Dear colleague,

A least-squares Gaussian fit to a Slater orbital, once made for unit exponent, gives you the fit for every other exponent by multiplication. I derive this twice: first by a change of length scale, which evaluates no integral, and then by evaluating the integrals and examining the equations for the optimum. After a carbon 1s example I set out the premises of each route.

## Conventions and statement

I use Hartree atomic units: lengths in bohr, energies in hartree, Slater exponents $\zeta$ in bohr$^{-1}$ and Gaussian exponents $\alpha$ in bohr$^{-2}$. All functions are real and share one centre, the origin. The overlap of two functions is $\langle f|h\rangle=\int fh\,d^3r$, taken over all space. The Slater 1s function and the Gaussian primitives are

$$s_\zeta(r)=\left(\frac{\zeta^3}{\pi}\right)^{1/2}e^{-\zeta r},\qquad g_\alpha(r)=\left(\frac{2\alpha}{\pi}\right)^{3/4}e^{-\alpha r^2},\tag{1}$$

both normalised to one. A contraction is a normalised sum of a fixed number $N$ of primitives,

$$\phi=\sum_{k=1}^{N}d_k\,g_{\alpha_k},\qquad\langle\phi|\phi\rangle=1,\tag{2}$$

with real coefficients and freely chosen positive exponents. Its error as a fit is

$$\Delta=\int(s_\zeta-\phi)^2\,d^3r=2(1-S),\qquad S=\langle s_\zeta|\phi\rangle.\tag{3}$$

Minimising $\Delta$ is therefore the same as maximising the overlap $S$. I call a fit optimal when it maximises $S$, and you may read this throughout as either a global or a local maximum.

The energy integrals are

$$T[\phi]=\frac12\int|\nabla\phi|^2d^3r,\qquad V[\phi]=\int\frac{\phi^2}{r}\,d^3r,\qquad J[\phi]=\iint\frac{\phi(\mathbf r_1)^2\,\phi(\mathbf r_2)^2}{|\mathbf r_1-\mathbf r_2|}\,d^3r_1\,d^3r_2.\tag{4}$$

Here $T$ is the kinetic energy, $-ZV$ is the energy of attraction to a nucleus of charge $Z$ at the origin, and $J$ is the repulsion of two electrons that both occupy $\phi$.

**Theorem.** Let the exponents $a_k$ and coefficients $d_k$ define an optimal fit $\phi_1$ to $s_1$. Then for every $\zeta>0$

$$\phi_\zeta=\sum_k d_k\,g_{\zeta^2a_k}\tag{5}$$

is an optimal fit to $s_\zeta$, and every optimal fit to $s_\zeta$ arises in this way. Moreover,

$$\langle s_\zeta|\phi_\zeta\rangle=\langle s_1|\phi_1\rangle,\qquad T[\phi_\zeta]=\zeta^2\,T[\phi_1],\qquad V[\phi_\zeta]=\zeta\,V[\phi_1],\qquad J[\phi_\zeta]=\zeta\,J[\phi_1].\tag{6}$$

## First derivation: a unitary change of scale

Define the dilation $U$ by

$$(Uf)(\mathbf r)=\zeta^{3/2}f(\zeta\mathbf r).\tag{7}$$

It is linear, and its inverse is the dilation with $1/\zeta$ in place of $\zeta$. The substitution $\mathbf r'=\zeta\mathbf r$, with $d^3r=\zeta^{-3}d^3r'$, gives

$$\langle Uf|Uh\rangle=\zeta^3\int f(\zeta\mathbf r)\,h(\zeta\mathbf r)\,d^3r=\langle f|h\rangle.\tag{8}$$

Thus $U$ is unitary: it preserves norms and overlaps.

Now apply it to the functions (1). For the Slater function, $Us_1=s_\zeta$ by inspection. For a primitive, write $\zeta^{3/2}=(\zeta^2)^{3/4}$ to obtain

$$Ug_\alpha=\left(\frac{2\zeta^2\alpha}{\pi}\right)^{3/4}e^{-\zeta^2\alpha r^2}=g_{\zeta^2\alpha}.\tag{9}$$

The prefactor of the dilation is just what the dilated primitive needs for its normalisation, so no factor is left over for the coefficients. By linearity, $U$ turns the contraction with parameters $(\alpha_k,d_k)$ into the one with parameters $(\zeta^2\alpha_k,d_k)$, and by (8) the new contraction is normalised. Since $U^{-1}$ does the same with $1/\zeta$, the dilation maps the set of contractions (2) one to one onto itself.

Suppose that $\phi_1$ is a global optimum for $s_1$, and let $\psi$ be any contraction that you propose for $s_\zeta$. Then $U^{-1}\psi$ is an admissible fit to $s_1$ and cannot do better than $\phi_1$. Using (8) at both ends,

$$\langle s_\zeta|\psi\rangle=\langle s_1|U^{-1}\psi\rangle\le\langle s_1|\phi_1\rangle=\langle s_\zeta|U\phi_1\rangle.\tag{10}$$

Hence $U\phi_1$, which is the function (5), is optimal for $s_\zeta$ and has the same overlap. The same argument with $1/\zeta$ carries each optimum for $s_\zeta$ back to one for $s_1$, which proves the converse. For a local optimum, restrict $\psi$ to parameters near those of $U\phi_1$. The parameter map and its inverse are continuous, so $U^{-1}\psi$ then lies near $\phi_1$ and (10) holds again.

For the kinetic energy, the chain rule gives $\nabla(Uf)(\mathbf r)=\zeta^{5/2}(\nabla f)(\zeta\mathbf r)$. Squaring and substituting,

$$T[Uf]=\frac12\,\zeta^5\,\zeta^{-3}\int|\nabla'f|^2\,d^3r'=\zeta^2\,T[f].\tag{11}$$

In the Coulomb integrals each density brings a factor $\zeta^3$, which cancels the $\zeta^{-3}$ of its volume element. What remains comes from the interaction, because $1/r=\zeta/r'$ and $1/|\mathbf r_1-\mathbf r_2|=\zeta/|\mathbf r_1'-\mathbf r_2'|$:

$$V[Uf]=\zeta^3\zeta^{-3}\,\zeta\,V[f]=\zeta\,V[f],\qquad J[Uf]=\zeta^6\zeta^{-6}\,\zeta\,J[f]=\zeta\,J[f].\tag{12}$$

Setting $f=\phi_1$ completes the proof of (6).

## Second derivation: explicit integrals and the equations for the optimum

Here I keep $\zeta$ arbitrary from the start, compute $S$ as a function of the parameters and maximise it.

**Overlap of two primitives.** Let $\rho_p=(p/\pi)^{3/2}e^{-pr^2}$, a Gaussian distribution of unit total weight. With $p=\alpha_k+\alpha_l$, the product of two primitives is

$$g_{\alpha_k}g_{\alpha_l}=M_{kl}\,\rho_p,\qquad M_{kl}=\left(\frac{2\sqrt{\alpha_k\alpha_l}}{\alpha_k+\alpha_l}\right)^{3/2}.\tag{13}$$

Integration shows that $M$ is the overlap matrix of the primitives. I take the exponents to be distinct. In any nontrivial combination the term with the smallest exponent then dominates at large $r$ and cannot be cancelled. The primitives are thus linearly independent, and $M$ is positive definite.

**Overlap with the Slater function.** Completing the square in the exponent gives

$$\int_0^\infty e^{-\zeta r-\alpha r^2}dr=\frac12\sqrt{\frac{\pi}{\alpha}}\;w(x),\qquad w(x)=e^{x^2}\operatorname{erfc}x,\qquad x=\frac{\zeta}{2\sqrt\alpha},\tag{14}$$

where $\operatorname{erfc}x=(2/\sqrt\pi)\int_x^\infty e^{-t^2}dt$. Two derivatives with respect to $\zeta$ supply the factor $r^2$ of the volume element. On the right, each acts as $(2\sqrt\alpha)^{-1}\,d/dx$. From $w'=2xw-2/\sqrt\pi$ we get $w''=(2+4x^2)w-4x/\sqrt\pi$, and so

$$\int_0^\infty r^2e^{-\zeta r-\alpha r^2}dr=\frac{\sqrt\pi\,(1+2x^2)\,w(x)-2x}{4\alpha^{3/2}}.\tag{15}$$

Multiply by $4\pi$ and by the two normalisation constants in (1). The remaining powers of the exponents combine into $\zeta^{3/2}\alpha^{-3/4}=(2x)^{3/2}$, which leaves

$$\langle s_\zeta|g_\alpha\rangle=B(x)=\frac{2^{9/4}}{\pi^{1/4}}\,x^{3/2}\left[\sqrt\pi\,(1+2x^2)\,w(x)-2x\right].\tag{16}$$

**The coefficients.** Put $x_k=\zeta/(2\sqrt{\alpha_k})$ and collect the overlaps $b_k=B(x_k)$ in a column $b$. We must maximise $S=d^{\mathsf T}b$ subject to $d^{\mathsf T}Md=1$. Define $c=M^{-1}b$, so that $S=d^{\mathsf T}Mc$. The Cauchy–Schwarz inequality in the scalar product defined by $M$ gives $S\le\sqrt{c^{\mathsf T}Mc}$, with equality when $d$ is a positive multiple of $c$. At fixed exponents the best coefficients and overlap are therefore

$$d=\frac{c}{\sqrt W},\qquad S=\sqrt W,\qquad W=b^{\mathsf T}M^{-1}b.\tag{17}$$

**The exponents.** Insert $\alpha_k=\zeta^2/(4x_k^2)$ into (13). The powers of $\zeta$ cancel:

$$M_{kl}=\left(\frac{2x_kx_l}{x_k^2+x_l^2}\right)^{3/2}.\tag{18}$$

By (16) and (18), $W$ is a function of $x_1,\dots,x_N$ in which $\zeta$ does not appear. Its variation is $\delta W=2c^{\mathsf T}\delta b-c^{\mathsf T}(\delta M)\,c$. Since $M$ is symmetric and $M_{kk}=1$, the conditions for a stationary point read

$$\frac{\partial W}{\partial x_k}=2c_k\left[B'(x_k)-\sum_{l\ne k}c_l\,\frac{\partial M_{kl}}{\partial x_k}\right]=0,\qquad k=1,\dots,N.\tag{19}$$

For any $\zeta$, each $x_k$ runs over all positive numbers as $\alpha_k$ does. The function to be maximised, its domain and the equations (19) are thus the same for every $\zeta$, and so are the maximising values $x_k^*$. Translating back to exponents,

$$\alpha_k=\zeta^2a_k,\qquad a_k=\frac{1}{4x_k^{*2}},\tag{20}$$

where the $a_k$ are the exponents at $\zeta=1$. The coefficients and overlap (17) are functions of the $x_k^*$ and do not change. This proves (5), its converse and the first part of (6).

**The energy integrals.** The distribution $\rho_p$ has the moments $\langle r^2\rangle=3/(2p)$ and $\langle1/r\rangle=2\sqrt{p/\pi}$. Since $\nabla g_\alpha=-2\alpha\mathbf r\,g_\alpha$, the kinetic integral between two primitives is $2\alpha_k\alpha_lM_{kl}\langle r^2\rangle$. The kinetic and nuclear integrals are then

$$T_{kl}=\frac{3\alpha_k\alpha_l}{\alpha_k+\alpha_l}\,M_{kl},\qquad V_{kl}=2\sqrt{\frac{\alpha_k+\alpha_l}{\pi}}\;M_{kl}.\tag{21}$$

In the repulsion integral, electron 1 is distributed as $\rho_p$ with $p=\alpha_k+\alpha_l$, and electron 2 as $\rho_q$ with $q=\alpha_m+\alpha_n$. The difference of two independent Gaussian variables is Gaussian, and their variances add. The separation $\mathbf r_1-\mathbf r_2$ therefore has the distribution $\rho_\mu$ with $1/\mu=1/p+1/q$, and its mean inverse length gives

$$(kl|mn)=2\sqrt{\frac{pq}{\pi(p+q)}}\;M_{kl}M_{mn}.\tag{22}$$

The contracted integrals are

$$T=\sum_{kl}d_kd_lT_{kl},\qquad V=\sum_{kl}d_kd_lV_{kl},\qquad J=\sum_{klmn}d_kd_ld_md_n\,(kl|mn).\tag{23}$$

Now insert (20). The $M_{kl}$ and $d_k$ stay fixed. The factor in front of $M_{kl}$ in $T_{kl}$ is homogeneous of degree one in the exponents and gains $\zeta^2$. The square roots in $V_{kl}$ and $(kl|mn)$ are homogeneous of degree one half and gain $\zeta$. Every term of each sum gains the same factor, which proves the rest of (6).

## The carbon 1s orbital

As a model of a carbon core orbital, for instance on the carbon site of silicon carbide, take a Slater function with the assumed exponent $\zeta$ = 5.67 bohr$^{-1}$. The numbers below belong to this model. The exponents of the fit are to be multiplied by $\zeta^2$ = 32.1489.

For $N=3$ I took the exponents 2.2277, 0.40577 and 0.10982 bohr$^{-2}$ at $\zeta=1$ as given starting values and refined them by Newton iteration on (19) in the variables $\ln x_k$. The matrix of second derivatives of $W$ is negative definite at the solution, so it is a local maximum. Equations (17) and (20) give these parameters:

| $k$ | $x_k^*$ | $a_k$ (bohr$^{-2}$) | carbon $\alpha_k$ (bohr$^{-2}$) | $d_k$ for both |
|---|---|---|---|---|
| 1 | 0.33500 | 2.2277 | 71.617 | 0.15433 |
| 2 | 0.78493 | 0.40577 | 13.045 | 0.53533 |
| 3 | 1.5088 | 0.10982 | 3.5305 | 0.44463 |

Both fits have $S$ = 0.999835 and $\Delta$ = 3.31 × 10⁻⁴. The last column refers to normalised primitives. If you write the contraction with bare exponentials $e^{-\alpha_kr^2}$, its coefficients are $d_k(2\alpha_k/\pi)^{3/4}$, and these grow by $\zeta^{3/2}$ = 13.50.

To judge the fit we need the integrals of the Slater function itself. From $|\nabla s_\zeta|=\zeta s_\zeta$ we have $T=\zeta^2/2$, and $V=4\zeta^3\int_0^\infty re^{-2\zeta r}dr=\zeta$. By Gauss's law the density $s_\zeta^2$ produces the potential $[1-(1+\zeta r)e^{-2\zeta r}]/r$, whose average over the same density is $J=5\zeta/8$. The sums (23) compare with these values as follows, in hartree:

| Integral | Fit, $\zeta=1$ | Fit, carbon | Slater, carbon | Relative error of fit (%) |
|---|---|---|---|---|
| $T$ | 0.49430 | 15.891 | 16.074 | −1.14 |
| $V$ | 0.98920 | 5.6088 | 5.6700 | −1.08 |
| $J$ | 0.62468 | 3.5419 | 3.5438 | −0.051 |

The fitted and Slater integrals carry the same powers of $\zeta$, so the last column holds for every exponent. The absolute errors scale with those powers. The fit underestimates the kinetic energy by 0.155 eV at $\zeta=1$ and by 4.99 eV for carbon, although the overlap is the same in both cases.

If you need the density at the nucleus, note that $\phi_\zeta(0)^2$ and $s_\zeta(0)^2$ both scale as $\zeta^3$. Their ratio is 0.650 for this fit, and no choice of $\zeta$ changes it.

The distance $r$ from the nucleus runs along a logarithmic axis in the plot, which shows the densities of the Slater function and its $N=3$ fit, each divided by $\zeta^3/\pi$, for $\zeta=1$ and for carbon, $\zeta$ = 5.67 bohr$^{-1}$. The carbon curves are those for $\zeta=1$ moved to radii smaller by a factor of 5.67, with no change of shape. Each fit follows its target closely at larger $r$, but towards the nucleus it levels off at 0.650 while the Slater curve rises to 1.

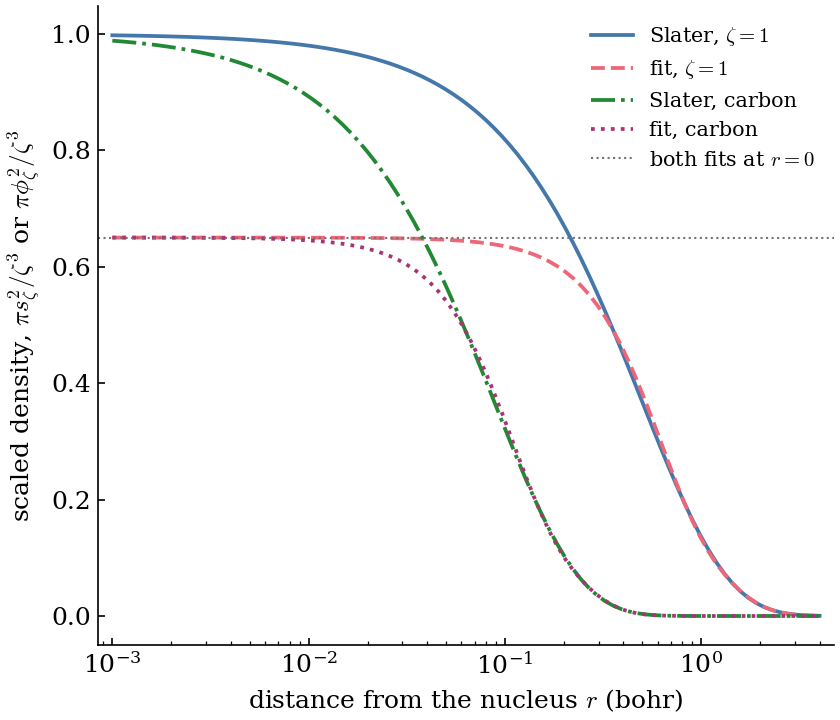

## What each route assumes

**The first route** uses four premises, none of which requires a closed formula for an integral.

1. *The targets are dilations of one function.* This also holds for the normalised Slater functions proportional to $r^{n-1}e^{-\zeta r}Y_{\ell m}$, with $Y_{\ell m}$ a real spherical harmonic. The dilation changes the exponent and preserves the norm, so it supplies the correct normalisation constant. It does the same for primitives proportional to $r^\ell e^{-\alpha r^2}Y_{\ell m}$, and the theorem extends to these functions.

2. *The dilation maps the set of trial functions onto itself.* Inequality (10) needs $U^{-1}\psi$ to be admissible. If you impose bounds on the exponents, the proof carries over provided that the bounds are also multiplied by $\zeta^2$. The exponents need not be distinct.

3. *The measure of error contains no fixed length.* If you insert a weight $\omega(r)$ in the integral (3), the substitution turns it into $\omega(r'/\zeta)$. For $\omega=r^\nu$ with $\nu\ge0$ this multiplies the error by $\zeta^{-\nu}$, so the optimum of the weighted problem again obeys (5). A weight with a fixed cutoff radius $r_c$ turns into one with cutoff $\zeta r_c$, which poses a different fitting problem.

4. *The operators are homogeneous about the common centre, and all functions are dilated by the same factor.* A nucleus displaced to $\mathbf R$ introduces a length. Writing $V_{\mathbf R}$ for the integral with $1/|\mathbf r-\mathbf R|$ in place of $1/r$, the substitution gives $V_{\mathbf R}[\phi_\zeta]=\zeta\,V_{\zeta\mathbf R}[\phi_1]$. Likewise, two copies of $\phi_\zeta$ a distance $R$ apart overlap as two copies of $\phi_1$ do at the distance $\zeta R$. The unchanged overlap in (6) is that between the fit and its own target.

**The second route** uses the particular functions (1), the unweighted overlap over all space, a common centre and the Coulomb interaction, since all of these enter the formulas (13) to (22). It needs distinct exponents, so that $M$ can be inverted. It also needs the maximum to lie at finite positive $x_k$, where $W$ is differentiable and (19) applies. In return it supplies the equations that determine $a_k$, $d_k$ and $S$, and the formulas for the energy integrals.

**Both routes** establish a correspondence between the optima for different exponents. They take an optimum for $\zeta=1$ as given and do not require it to be unique. A local optimum is carried to a local one, and a global optimum to a global one.

Both also take $\zeta$ as given and define the best fit by overlap, which is a different condition from lowest energy. You can see the difference with a single primitive. Equation (19) reduces to $B'(x)=0$ and gives $\alpha$ = 0.2709 $\zeta^2$. For one electron bound to a nucleus of charge $Z=\zeta$, whose ground state is $s_\zeta$, equation (21) gives the energy

$$E(\alpha)=\frac{3\alpha}{2}-2\zeta\sqrt{\frac{2\alpha}{\pi}},\tag{24}$$

which is lowest at $\alpha=8\zeta^2/(9\pi)$. Both exponents scale as $\zeta^2$, but with different constants: at the carbon value of $\zeta$, the best overlap requires 8.711 bohr$^{-2}$ and the lowest energy requires 9.096 bohr$^{-2}$.